**Wrong attempt: a free-plate formula applied to a held spot**

**Student:** A model silica lens element, plane-parallel and of thickness $L=$ 20 mm, stands in air of index 1. Light at 248 nm has compacted a narrow cylindrical spot running through it. Released from its surroundings, the spot would show a fractional density rise $x$ of 1 part per million. I assume an index $n=$ 1.5.

At constant polarisability, Lorentz–Lorenz makes $(n^2-1)/(n^2+2)$ proportional to density, so to first order in $x$

$$\Delta n=x\,\frac{(n^2-1)(n^2+2)}{6n}.$$

Isotropic shrinkage gives $\Delta L=-Lx/3$. Air replaces the lost glass, so the path change is

$$\Delta P=L\,\Delta n+(n-1)\Delta L=Lx\left[\frac{(n^2-1)(n^2+2)}{6n}-\frac{n-1}{3}\right].$$

My answer for the spot is 8.47 nm.

**Lecturer:** That formula is right for a plate that shrinks freely. Its bracket equals $(n-1)(n^3+n^2+2)/(6n)$, which is positive for $n>1$: the index rise outweighs the shrinkage, and rarefaction, $x<0$, reverses the sign. The answer for your spot is wrong.

**The symptom**

**Student:** Where does it show?

**Lecturer:** At the rim. Your spot of radius $a$ shrinks to $a(1-x/3)$ while the surrounding glass stays put. That opens a gap $ax/3$ in glass that is still bonded.

**The faulty line**

**Lecturer:** It is "Isotropic shrinkage gives $\Delta L=-Lx/3$". This holds for stress-free shrinkage, as does the full $x$ in $\Delta n$, but the held spot is stressed.

**Student:** Then holding the glass should help the index win. I delete the thickness loss and get 11.8 nm, more than before.

**Lecturer:** You removed the shrinkage but kept all the density rise it produces. Both must change.

**The mended derivation**

**Lecturer:** Take the limit $a/L\to0$, with zero axial strain and end effects dropped. The surroundings extend far sideways, and both regions are isotropic with the same Lamé constants $\Lambda$ and $G$. Let the inward displacement be $qr$ inside and $qa^2/r$ outside, which match at $r=a$.

Inside, elastic strain is total strain minus the stress-free strain $-x/3$. It is $x/3-q$ in the radial and hoop directions and $x/3$ along the axis. With tension positive, equal radial stress at the rim requires

$$\Lambda(x-2q)+2G\left(\frac{x}{3}-q\right)=2Gq.$$

With $\Lambda=2G\nu/(1-2\nu)$, where $\nu$ is Poisson's ratio, the density rise inside is

$$x_c=2q=\frac{1+\nu}{3(1-\nu)}\,x.$$

**Student:** Doesn't the stretched glass outside change index too?

**Lecturer:** Its radial and hoop strains cancel, so its density is unchanged. Let the polarisability stay constant and isotropic under elastic strain as well. Then the index follows density alone, and the thickness term vanishes:

$$\Delta P_c=Lx\,\frac{1+\nu}{3(1-\nu)}\,\frac{(n^2-1)(n^2+2)}{6n}.$$

**The size of the error**

**Student:** And in my element?

**Lecturer:** With an assumed $\nu=$ 0.2, the held spot gains 5.90 nm. Your first answer is too large by 2.57 nm, or 43.5 % of the mended value. At 248 nm that is 0.0104 waves of false wavefront change in this model.

The mended formula for $\Delta P_c$ is plotted here against Poisson's ratio, with $L=$ 20 mm, $x=$ 1 part per million and $n=$ 1.5 held fixed; the horizontal lines are your two answers. The held spot's path change rises with $\nu$ but stays below your first answer up to $\nu=$ 0.366, where the two happen to agree. It reaches your second answer only at $\nu=1/2$.

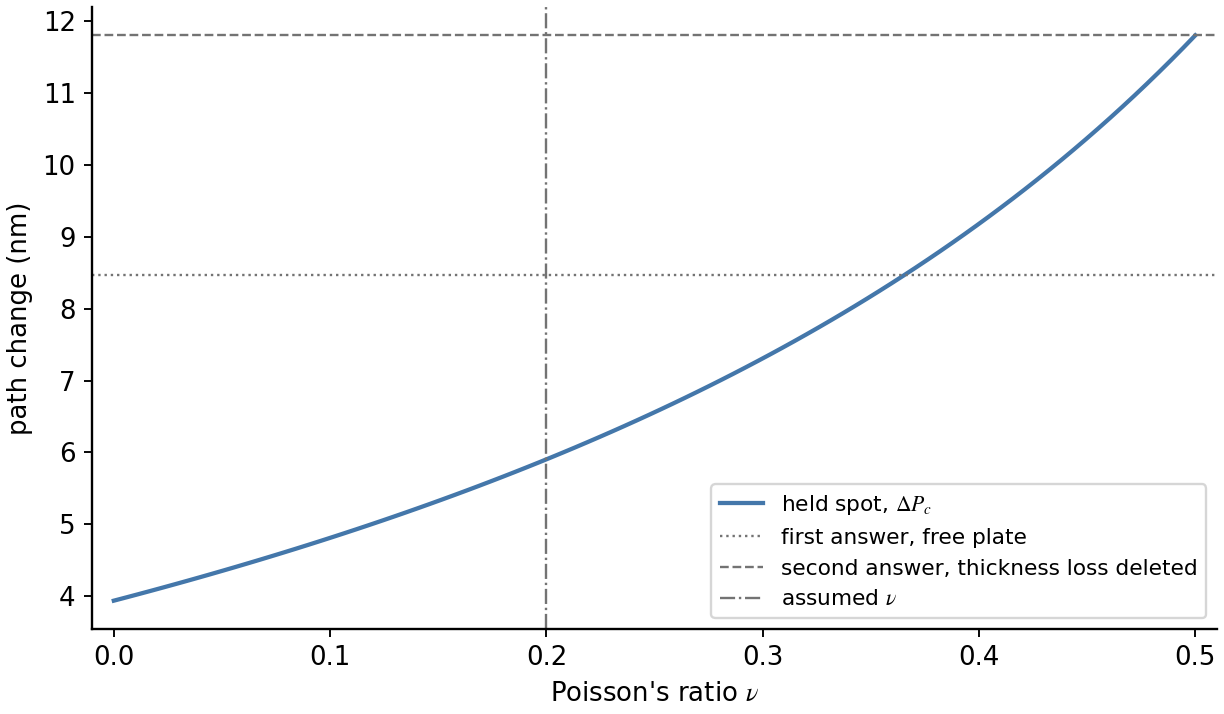

